Threshold temperature for a required sublimation flux

1. Statement

Premises. The removal step of an etch cycle is taken to be the sublimation of the modified surface layer, under three premises.

(a) The layer is a pure solid whose chemical potential does not depend on pressure. It leaves as a single kind of molecule, of mass m, whose vapour is a classical ideal gas.

(b) The sublimation enthalpy H > 0 and the sublimation entropy ΔS, which refers to the standard pressure p₀, do not depend on the temperature T.

(c) A constant fraction α of the molecules that strike the surface condenses, with 0 < α ≤ 1. The emitted flux does not depend on whether vapour is present, and during removal no emitted molecule returns.

Conventions. H, ΔS and the gas constant R are per mole. The mass m and the Boltzmann constant k are per molecule, and R = N_A k, where N_A is the Avogadro constant. The flux J counts molecules per unit area and time. For −1/e ≤ z < 0 the equation w exp(w) = z has the real solutions W₀(z) ≥ −1 and W₋₁(z) ≤ −1, the upper and lower branches of the Lambert function, which meet at z = −1/e.

Result. The removal flux is

J = C √u exp(−u), with u = H/(RT),   (1)

C = α p₀ exp(ΔS/R) / √(2π m k H/R).   (2)

The threshold temperature T_r, defined as the lowest temperature at which J reaches a required value J_r, is

T_r = −2H / [R W₋₁(−2J_r²/C²)], for 0 < J_r ≤ C/√(2e).   (3)

A flux above C/√(2e) is reached at no temperature. Section 6 proves these statements.

2. Setting: one monolayer of ZrF₄ per minute

A model fluoride layer leaves as ZrF₄ molecules of mass m = 167.2 amu. The standard pressure is p₀ = 100 kPa. The following round values are assumed parameters, so all results computed from them belong to the model and are not properties of real ZrF₄:

sublimation enthalpy H = 240 kJ/mol,
sublimation entropy ΔS = 200 J/(mol K),
condensation coefficient α = 1,
monolayer density n_s = 5 molecules per nm².

Removing one monolayer in t = 60 s requires

J_r = n_s/t = 8.33 × 10¹⁶ m⁻² s⁻¹.

For this flux, equation (3) gives T_r = 613 K.

3. A wrong attempt

The attempt in this section is wrong, and the temperature it reaches is not the threshold. It starts from two correct relations, both derived in Section 6. They are the equilibrium vapour pressure and the Hertz–Knudsen flux:

p = p₀ exp(ΔS/R − H/(RT)),   (4)

J = α p / √(2π m k T).   (5)

Line A1. With u = H/(RT), the pressure is p = p₀ exp(ΔS/R) exp(−u).

Line A2. Since u is the enthalpy divided by the thermal energy, the thermal energy under the root in (5) is written as kT = H/u.

Line A3. The flux becomes J = C′ √u exp(−u), with C′ = α p₀ exp(ΔS/R)/√(2π m H).

Line A4. Squaring and multiplying by −2 gives (−2u) exp(−2u) = −2J_r²/C′² at the required flux. The lower Lambert branch then gives T′ = −2H/[R W₋₁(−2J_r²/C′²)].

Line A5. With m in kg, H in J/mol and p₀ in Pa, C′ has the numerical value 4.32 × 10²⁴, which is taken as a flux in m⁻² s⁻¹. The argument of the Lambert function is −7.43 × 10⁻¹⁶, its value is −38.49, and u′ = H/(RT′) = 19.24. The attempt ends with

T′ = 1500 K (wrong).

4. The symptom

The vapour pressure is too high. By (4), the pressure equals p₀ at the temperature H/ΔS = 1200 K. There (5) already gives a flux of 5.88 × 10²⁶ m⁻² s⁻¹, which is 7.06 × 10⁹ times the requirement. T′ lies above this temperature, so it cannot be the lowest temperature at which the requirement is met.

Substitution of T′ into the starting equations measures the discrepancy. Equation (4) gives p(T′) = 1.23 × 10⁷ Pa, whereas by (5) the required flux at that temperature calls for 1.58 × 10⁻⁵ Pa. The flux at T′ is therefore 7.76 × 10¹¹ times J_r. The square of this factor is 6.02 × 10²³, the number of molecules in a mole, which points to a missing N_A under a square root. Substitution into line A3 would not reveal the discrepancy, because T′ was constructed to satisfy that line.

The units give the same diagnosis. The root √(mH) has the unit kg m s⁻¹ mol^(−1/2), so C′ has the unit m⁻² s⁻¹ mol^(1/2) and is not a flux. The argument −2J_r²/C′² then has the unit mol⁻¹, although the equation w exp(w) = z requires a pure number.

Because line A5 discards this leftover unit, its answer depends on the unit chosen for the amount of substance. Expressing H, ΔS and R per millimole or per kilomole leaves H/R and ΔS/R unchanged but alters the number entered for H under the root:

Unit of amount | T′ from the wrong attempt
mmol | 1267 K
mol | 1500 K
kmol | 1840 K

A threshold temperature cannot depend on this choice.

5. The faulty line

The fault is in line A2. The definition u = H/(RT) gives H/u = RT, the thermal energy per mole. The root in (5) contains kT, the thermal energy per molecule, which belongs with the molecular mass m. At T′, for example, kT′ = 2.07 × 10⁻²⁰ J, while H/u′ = 1.25 × 10⁴ J/mol. The mended line is

kT = (k/R) H/u = H/(N_A u).   (6)

Line A1 is sound, since its exponent divides one molar quantity by another. Lines A3 to A5 inherit the fault of A2.

Let ν = N_A × 1 mol = 6.02 × 10²³ be the pure number of molecules in a mole. Entering the molar enthalpy as though it were an energy per molecule makes the quantity under the root too large by the factor ν. The constant used as a flux in line A5 is thus

C′ = C/√ν, with √ν = 7.76 × 10¹¹.   (7)

Two consistent forms of the constant follow from (2) and R = N_A k. With the enthalpy per molecule ε = H/N_A, or with the molar mass M = N_A m,

C = α p₀ exp(ΔS/R)/√(2π m ε) = N_A α p₀ exp(ΔS/R)/√(2π M H).

In the first form both factors of the product mε are per molecule. In the second both factors of MH are per mole, and the leading N_A converts a molar flux into a molecular one.

6. The mended derivation

Vapour pressure. By premise (a), the molar Gibbs energy of the vapour at pressure p exceeds that of the solid by H − TΔS + RT ln(p/p₀). This difference vanishes in equilibrium. Solving for p gives (4), in which H and ΔS are constants by premise (b).

Flux. The equilibrium vapour has the number density p/(kT). The velocity component v directed towards the surface has the Maxwell distribution √(m/(2πkT)) exp(−mv²/(2kT)). The flux striking the surface is therefore

[p/(kT)] √(m/(2πkT)) ∫₀^∞ v exp(−mv²/(2kT)) dv = p/√(2π m k T),

since the integral equals kT/m. The fraction α of this flux condenses, and in equilibrium an equal flux is emitted. By premise (c) the emission persists when the vapour is removed, and none of it returns. The net removal flux is then (5).

Reduction to one variable. By (6),

√(2π m k T) = √(2π m k H/R) / √u.

Inserting this and (4) into (5) gives (1) with the constant (2). The root √(2π m k H/R) is a momentum, and a pressure divided by a momentum has the unit m⁻² s⁻¹. Hence C is a flux, and J_r/C is a pure number.

Existence of a threshold. The derivative of (1) is

dJ/du = C (1/2 − u) exp(−u)/√u.

It is positive for u < 1/2 and negative for u > 1/2, and J tends to zero both as u → 0 and as u → ∞. The flux therefore has a single maximum, C/√(2e), at u = 1/2, that is, at T = 2H/R. Below this temperature J rises monotonically with T. Each positive flux below the maximum is reached at two temperatures, and the lower of them has u > 1/2.

Inversion. Setting J = J_r in (1), squaring and multiplying by −2 gives

(−2u) exp(−2u) = −2J_r²/C².

Squaring adds no solution, because both sides of (1) are positive. The right side lies in the interval from −1/e to 0 when J_r ≤ C/√(2e), so −2u is a real value of the Lambert function. The threshold has u ≥ 1/2, or −2u ≤ −1, which selects the lower branch:

u_r = −(1/2) W₋₁(−2J_r²/C²).

With T_r = H/(R u_r), this proves (3). The upper branch gives the other crossing, on the falling side of the flux curve.

Evaluation. The logarithm of (1) at the threshold reads

u_r − (1/2) ln u_r = L, with L = ln(C/J_r).   (8)

For L > 1, the map u → L + (1/2) ln u sends the range u ≥ L into itself, with a slope of at most 1/(2L). By the contraction theorem, iteration from u = L converges to u_r.

In the setting of Section 2, C = 3.35 × 10³⁶ m⁻² s⁻¹ and L = 45.142. The first two iterates are 47.047 and 47.067. The Lambert form has the argument −1.23 × 10⁻³⁹ and gives u_r = 47.068, so that

T_r = 613 K.

At this temperature (4) gives p = 1.01 × 10⁻⁵ Pa, and (5) gives 8.33 × 10¹⁶ m⁻² s⁻¹, which is the required flux.

7. Size of the error

By (7), the wrong attempt solves (8) with L lowered by (1/2) ln ν:

u′ − (1/2) ln u′ = L − (1/2) ln ν.   (9)

The function u − (1/2) ln u increases for u > 1/2. Whenever both solutions exist, therefore, u′ < u_r, and the slip overestimates the temperature. For C/√(2eν) < J_r ≤ C/√(2e), the attempt has no real solution although a threshold exists.

Subtracting (9) from (8) and using u_r/u′ = T′/T_r gives

1/T_r − 1/T′ = [R/(2H)] [ln ν + ln(T′/T_r)].   (10)

In the setting, u_r − u′ = 27.82. The term (1/2) ln ν contributes 27.38, and the term (1/2) ln(T′/T_r) contributes 0.45.

The flux error does not depend on the model parameters. The attempt imposes C′ √u′ exp(−u′) = J_r, so by (1) and (7) the flux at T′ is √ν J_r. The two answers compare as follows.

Quantity | Mended derivation | Wrong attempt
Flux constant (m⁻² s⁻¹) | 3.35 × 10³⁶ | 4.32 × 10²⁴
u | 47.07 | 19.24
Temperature (K) | 613 | 1500
Pressure from (4) (Pa) | 1.01 × 10⁻⁵ | 1.23 × 10⁷
Flux from (5) (m⁻² s⁻¹) | 8.33 × 10¹⁶ | 6.47 × 10²⁸
Time per monolayer (s) | 60 | 7.73 × 10⁻¹¹

Since C is proportional to exp(ΔS/R), the slip has the same effect as lowering ΔS by (R/2) ln ν = 228 J/(mol K), which is more than the whole assumed sublimation entropy.

The temperature T is varied in the figure, which shows the flux (1) and the wrong flux of line A3 on a logarithmic axis, with H = 240 kJ/mol, ΔS = 200 J/(mol K) and the other parameters of Section 2 held fixed. The wrong curve lies below the mended one by the same factor √ν = 7.76 × 10¹¹ at every temperature. The mended curve reaches J_r at T_r = 613 K, whereas the wrong curve reaches it only at T′ = 1500 K, where the model's flux is already √ν J_r.

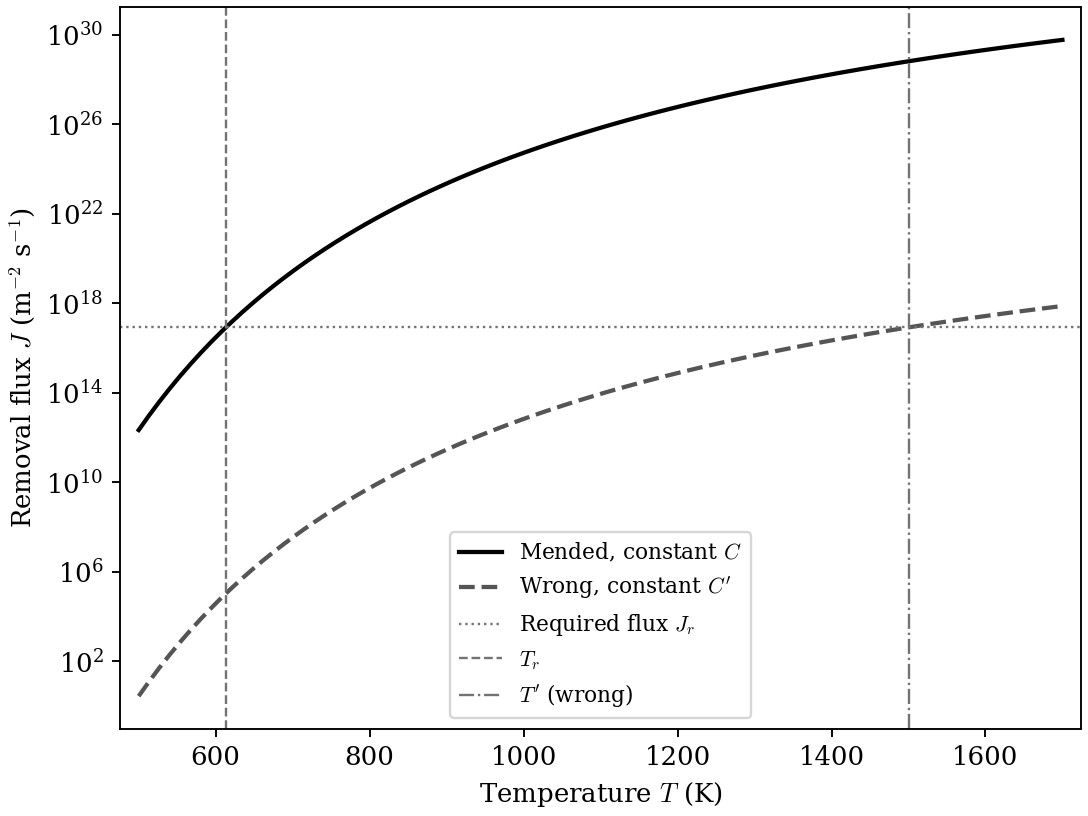

For comparison with changes in the inputs, differentiation of (8) at fixed C and H gives

d ln T_r / d ln J_r = 1/(u_r − 1/2),

which is 0.0215 in the setting. By (3), a tenfold increase of the required flux raises the model's threshold by 32 K, and an increase of H by one tenth at fixed ΔS raises it by 62 K. The slip raises it by 887 K, more than ten times either shift. For one monolayer per minute, the wrong temperature is 2.45 times the model's threshold of 613 K.